# Appendix: The scan speed of least field time under an acceleration limit

## A.1 Model, conventions and result

A scanner exposes a rectangular field of length $H$ along the scan and width $W$ across it. The illuminated slit has the same width $W$ and a height $h$, measured along the scan. Lengths, speeds and powers refer to the wafer plane. In a frame fixed to the wafer the field occupies $0\le X\le H$ and the slit occupies $x-h\le X\le x$, where $x(t)$ is the scan coordinate. Blades cut off the light that would fall outside the field. Slit and field overlap for $0<x<H+h$, so one exposure requires the travel

$$L=H+h. \tag{1}$$

The exposure runs at a constant speed $v$ and lasts a time $\tau$. Successive fields lie side by side in a row and are scanned in opposite directions at the same speed. After each exposure the scan coordinate must therefore return to the point where that exposure ended, with its velocity reversed. The *field time* $T$ is the sum of the exposure time and this reversal time. The sideways step to the next field is not counted in $T$; Section A.4 derives the condition under which it fits inside the reversal.

If the projection optics reduce by a factor $M$ along the scan, the reticle moves $M$ times as far as the wafer, and its acceleration has the magnitude $M|\ddot x|$. With limits $a_{\mathrm w}$ for the wafer stage and $a_{\mathrm r}$ for the reticle stage, both are respected when

$$|\ddot x|\le a,\qquad a=\min\left(a_{\mathrm w},\,\frac{a_{\mathrm r}}{M}\right). \tag{2}$$

This defines the wafer-equivalent acceleration $a$.

The illumination is constant in time during a scan and uniform across the width of the slit, with any profile along its height. The power through the whole slit can be set to any value up to $P$. The resist requires the dose $D$, defined as incident energy per unit area.

The result to be derived has two parts. Without a limit on the power, the field time is least at the speed $v_*$, where it takes the value $T_*$:

$$v_*=\sqrt{\frac{a(H+h)}{2}},\qquad T_*=2\sqrt{\frac{2(H+h)}{a}}. \tag{3}$$

With the limit, the speed must also obey $v\le v_D=P/(DW)$. The best speed is then $v_{\mathrm{opt}}=\min(v_*,v_D)$, and the least field time is

$$T_{\min}=\begin{cases}\dfrac{DWL}{P}+\dfrac{2P}{aDW}, & P<P_*,\\ T_*, & P\ge P_*,\end{cases}\qquad P_*=DWv_*. \tag{4}$$

## A.2 First route: an explicit trajectory and its stationary point

This route prescribes the motion, writes the field time as a function of the speed, and differentiates.

**Trajectory.** The exposure takes $\tau=L/v$. At its end the stage decelerates at the constant rate $a$. With $t'$ the time elapsed since the end of the exposure,

$$x=L+vt'-\tfrac12at'^2,\qquad \dot x=v-at'.$$

The stage stops at $t'=v/a$, a distance $v^2/(2a)$ beyond $x=L$. It is back at $x=L$ at $t'=2v/a$, with velocity $-v$. This is the position and velocity at which the next exposure starts, so no further motion along the scan is needed, and

$$T(v)=\frac{L}{v}+\frac{2v}{a}. \tag{5}$$

**Minimum.** The first two derivatives are

$$\frac{dT}{dv}=-\frac{L}{v^2}+\frac{2}{a},\qquad \frac{d^2T}{dv^2}=\frac{2L}{v^3}.$$

The second is positive for $v>0$, so $T(v)$ is strictly convex and a zero of the first is its global minimum. That zero lies at $v^2=aL/2$. There each term of Eq. (5) equals $\sqrt{2L/a}$, and their sum is $2\sqrt{2L/a}$, which proves Eq. (3). The overshoot at this speed is $v_*^2/(2a)=L/4$ at each end, so the full stroke is $3L/2$, whatever the value of $a$.

Dividing Eq. (5) by $T_*$ gives the cost of any other speed:

$$\frac{T(v)}{T_*}=\frac12\left(\frac{v_*}{v}+\frac{v}{v_*}\right). \tag{6}$$

**Dose at a point.** Let $I(\xi)$ be the irradiance at a distance $\xi$ behind the leading edge of the slit, and let $P'\le P$ be the power in use, so that $P'=W\int_0^h I(\xi)\,d\xi$. During a scan with $x=vt$, the field point $X$ lies at $\xi=vt-X$. It receives the dose

$$\int_{X/v}^{(X+h)/v}I(vt-X)\,dt=\frac1v\int_0^h I(\xi)\,d\xi=\frac{P'}{Wv}. \tag{7}$$

The right side contains neither $X$, nor the slit height, nor the profile. Setting it equal to $D$ requires the power $P'=DWv$, and $P'\le P$ becomes

$$v\le v_D=\frac{P}{DW}. \tag{8}$$

**Constrained minimum.** If $v_D\ge v_*$, that is, if $P\ge P_*$, the free minimum is allowed and is reached with the power set to $P_*$. If $v_D<v_*$, the derivative $dT/dv$ is negative on the whole allowed interval $0<v\le v_D$, and the minimum lies at its upper end. Inserting $v_D$ in Eq. (5) gives the first line of Eq. (4).

With $p=P/P_*<1$, Eq. (6) reads $T_{\min}=T_*(p+1/p)/2$, and therefore

$$\frac{d\ln T_{\min}}{d\ln P}=-\frac{1-p^2}{1+p^2}. \tag{9}$$

The relative gain from added power thus falls to zero as $P$ approaches $P_*$.

## A.3 Second route: an integral bound over all admissible motions

This route fixes the time $T$ and asks how great a length can be exposed in it. The shape of the reversal is left open, and no function is differentiated to find an optimum.

**Admissible motions.** Let the velocity $u(t)=\dot x$ be continuous on $0\le t\le T$, with a piecewise continuous derivative that obeys $|\dot u|\le a$. The exposure occupies $0\le t\le\tau$; on this interval $\dot u=0$, and the integral of $u$ is $L$. The reversal must end with $u(T)=-u(0)$ and $x(T)=L$.

**Length as an integral of the acceleration.** For any time $t$ in the cycle,

$$u(t)-u(0)=\int_0^t\dot u(s)\,ds,\qquad u(T)-u(t)=\int_t^T\dot u(s)\,ds.$$

When the second equation is subtracted from the first, the end values cancel because $u(0)+u(T)=0$. What remains is

$$u(t)=\frac12\int_0^T\operatorname{sgn}(t-s)\,\dot u(s)\,ds. \tag{10}$$

Now integrate Eq. (10) over $0\le t\le\tau$. The acceleration vanishes for $s<\tau$, and for $s>\tau$ the sign function equals $-1$, so

$$L=-\frac{\tau}{2}\int_\tau^T\dot u(s)\,ds.$$

Write $-\dot u=a-(a+\dot u)$ in the integrand. The first part contributes $a\tau(T-\tau)/2$, and $\tau(T-\tau)=T^2/4-(\tau-T/2)^2$. Every admissible motion therefore satisfies the identity

$$\frac{aT^2}{8}-L=\frac a2\left(\tau-\frac T2\right)^2+\frac\tau2\int_\tau^T\left[a+\dot u(s)\right]ds. \tag{11}$$

**The bound and its attainment.** The first term on the right is a square, and the second has a non-negative integrand because $\dot u\ge-a$. They measure the length lost by dividing the time unequally and the length lost by braking at less than the limit. It follows that $L\le aT^2/8$, or

$$T\ge\sqrt{\frac{8L}{a}}=T_*. \tag{12}$$

Equality requires both terms to vanish. The exposure must then take half of the time, $\tau=T_*/2$, and the acceleration must equal $-a$ throughout the reversal. The exposure speed is

$$v=\frac{L}{\tau}=\frac{2L}{T_*}=\sqrt{\frac{aL}{2}}.$$

During the reversal the velocity falls linearly by $aT_*/2=2v$, from $v$ to $-v$. Its integral over the reversal is zero, so $x(T)=L$ and the motion is admissible. The bound is attained, which proves Eq. (3).

**Energy balance.** Each element of the slit lies over the field while $x$ advances by $H$, which is the fraction $H/L$ of the exposure time. The energy that reaches the field is therefore at most $P\tau H/L$. The field needs the energy $DWH$. Comparing the two gives

$$\tau\ge\tau_D=\frac{DWL}{P}, \tag{13}$$

which with $v=L/\tau$ is the condition $v\le P/(DW)$. Since the illumination is uniform across the width and the speed is constant, all points of the field see the same history of irradiance, shifted in time. Each receives the mean dose, so Eq. (13) is also sufficient.

**The bound with limited power.** If $\tau_D\le T_*/2$, which is the same as $P\ge P_*$, the motion just found satisfies Eq. (13), and $T_*$ stands. Otherwise, drop the non-negative integral from Eq. (11). This leaves $(\tau-T/2)^2\le(T^2-T_*^2)/4$, so that

$$\tau_D\le\tau\le\frac12\left(T+\sqrt{T^2-T_*^2}\right). \tag{14}$$

The right side rises monotonically from $T_*/2$ as $T$ rises from $T_*$. The least $T$ compatible with Eq. (14) is the one at which it reaches $\tau_D$. Then $(2\tau_D-T)^2=T^2-T_*^2$, an equation linear in $T$, with the solution

$$T=\tau_D+\frac{T_*^2}{4\tau_D}=\frac{DWL}{P}+\frac{2P}{aDW}.$$

This time is attained with $\tau=\tau_D$ and $\dot u=-a$ throughout the reversal, at the speed $L/\tau_D=v_D$. Eq. (4) follows.

## A.4 What each route assumes

**Premises of both routes.** Both use the travel of Eq. (1), a fixed ratio between reticle and wafer motion, and an acceleration limit that is independent of position, speed and direction. Both take the required dose to be independent of the irradiance and the power to be adjustable up to $P$. Neither imposes a separate limit on the speed or the stroke of a stage.

Both also need the speed to be constant during the exposure. To see this, consider a move from rest to rest in a time $t_0$ with acceleration limit $b$. Its speed is at most $b\min(t,\,t_0-t)$, so it covers at most $bt_0^2/4$, and it covers that distance when it accelerates and then brakes at the limit. The least time for a distance $\ell$ is thus

$$t_0=2\sqrt{\ell/b}. \tag{15}$$

With $\ell=L$ and $b=a$, a stroke of varying speed crosses the exposure interval in $T_*/\sqrt2$, below the bound of Eq. (12).

**Premises of the first route.** It assumes the form of the reversal: the acceleration jumps to its limit when the exposure ends and returns to zero when the next begins, with no settling interval. It finds the best member of this one-parameter family and does not compare it with other families. The form matters. The reversal $\dot x=v\cos(at'/v)$ has the same peak acceleration but lasts $\pi v/a$. Replacing $2v/a$ by this time in Eq. (5) moves the minimum to $v=\sqrt{aL/\pi}$ and lengthens it by the factor $\sqrt{\pi/2}$, or 1.25. In return for its premise, the first route gives the time at every speed, Eq. (6).

**Premises of the second route.** For the lower bound it assumes no form of the reversal beyond $|\dot u|\le a$ and the reversed end velocity. Motions with limited jerk or with a settling interval before the exposure satisfy these conditions, so Eq. (4) is a lower bound for them too. Eq. (13) rests on the total energy, and it remains a necessary condition when the illumination varies across the width. To show that the bound is reached, the route needs the jumps in acceleration and the uniform illumination that the first route assumes from the start.

**The sideways step.** Let the wafer move by the pitch $W$ between exposures, from rest to rest, along an independently driven axis with acceleration limit $b$. By Eq. (15) this takes $t_{\mathrm s}=2\sqrt{W/b}$. A reversal can be stretched to last $t_{\mathrm s}$ by braking more gently, so the time with the step included is

$$T_{\mathrm s}(v)=\frac Lv+\max\left(\frac{2v}{a},\,t_{\mathrm s}\right). \tag{16}$$

The step fits inside the shortest reversal for $v\ge v_{\mathrm s}=a\sqrt{W/b}$, and there $T_{\mathrm s}=T$. Below $v_{\mathrm s}$, the time $T_{\mathrm s}$ falls as $v$ rises. Hence $T_{\mathrm s}$ falls up to $\max(v_*,v_{\mathrm s})$ and rises beyond it, and its best allowed speed is $\min[v_D,\max(v_*,v_{\mathrm s})]$. Eq. (4) gives the time including the step when $v_{\mathrm s}\le v_{\mathrm{opt}}$. For $v_{\mathrm{opt}}=v_*$ this condition is $b\ge2aW/L$.

## A.5 Numerical example

Take a resist with a dose of 30 mJ/cm² and a power of 2 W at the wafer slit. The scanner is a model with these assumed parameters: field length 33 mm, width 26 mm, slit height 2 mm, reduction factor 4, and acceleration limits of 40 m/s² for the wafer stage and 120 m/s² for the reticle stage. All values below belong to this model.

The reticle stage sets the limit in Eq. (2), and $a$ is 30 m/s². The travel $L$ is 35 mm. Eq. (3) gives a speed $v_*$ of 0.725 m/s and a time $T_*$ of 96.61 ms, which require a power $P_*$ of 5.65 W.

The available power allows a speed $v_D$ of 0.256 m/s, which is below $v_*$, so the dose sets the speed. The exposure takes 136.50 ms and the reversal 17.09 ms. The field time is 153.59 ms, or 1.59 times $T_*$. The logarithmic slope of Eq. (9) is −0.777. The table shows the optimum at this and three other available powers.

| $P$ (W) | $v_{\mathrm{opt}}$ (m/s) | Exposure (ms) | Reversal (ms) | $T_{\min}$ (ms) | Speed set by |
|---|---|---|---|---|---|
| 1 | 0.128 | 273.00 | 8.55 | 281.55 | dose |
| 2 | 0.256 | 136.50 | 17.09 | 153.59 | dose |
| 4 | 0.513 | 68.25 | 34.19 | 102.44 | dose |
| 8 | 0.725 | 48.30 | 48.30 | 96.61 | acceleration |

In the last row the power in use is reduced to $P_*$. Using all 8 W would raise the speed to 1.03 m/s and lengthen the field time to 102.50 ms, because the reversal would lose more time than the exposure gains.

With an assumed sideways limit $b$ of 40 m/s², the step takes 50.99 ms and $v_{\mathrm s}$ is 0.765 m/s. This exceeds $v_*$, so the step outlasts the reversal in every row of the table. At 2 W the best speed is still $v_D$, and Eq. (16) gives 187.49 ms per field with the step included.

The plot below shows the field time $T$ of Eq. (5), its two terms and the time $T_{\mathrm s}$ of Eq. (16) against the scan speed, for $L$ = 35 mm, $a$ = 30 m/s² and $t_{\mathrm s}$ = 50.99 ms. The exposure and reversal times cross at $v_*$, where $T$ has a shallow minimum of 96.61 ms, but a power of 2 W allows only speeds up to $v_D$, on the steep branch to the left. The step adds time only below $v_{\mathrm s}$, which lies just above $v_*$; at that speed $T_{\mathrm s}$ reaches its own minimum and joins $T$.

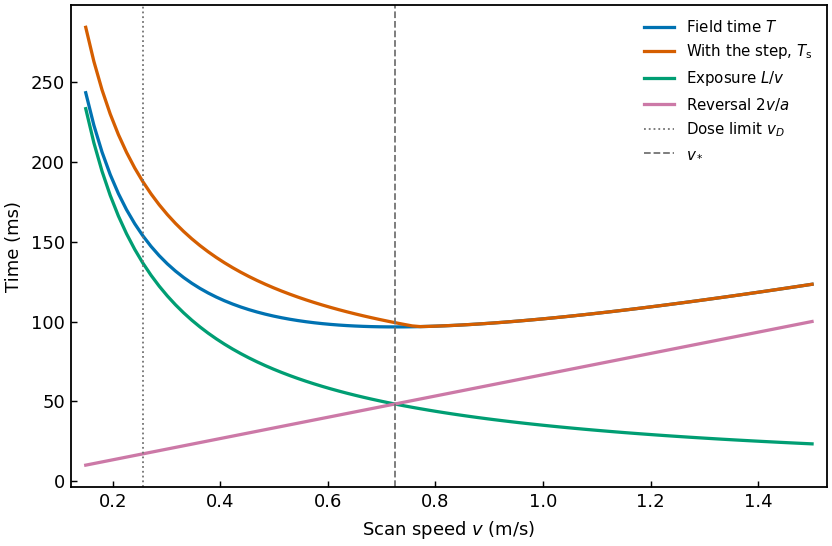

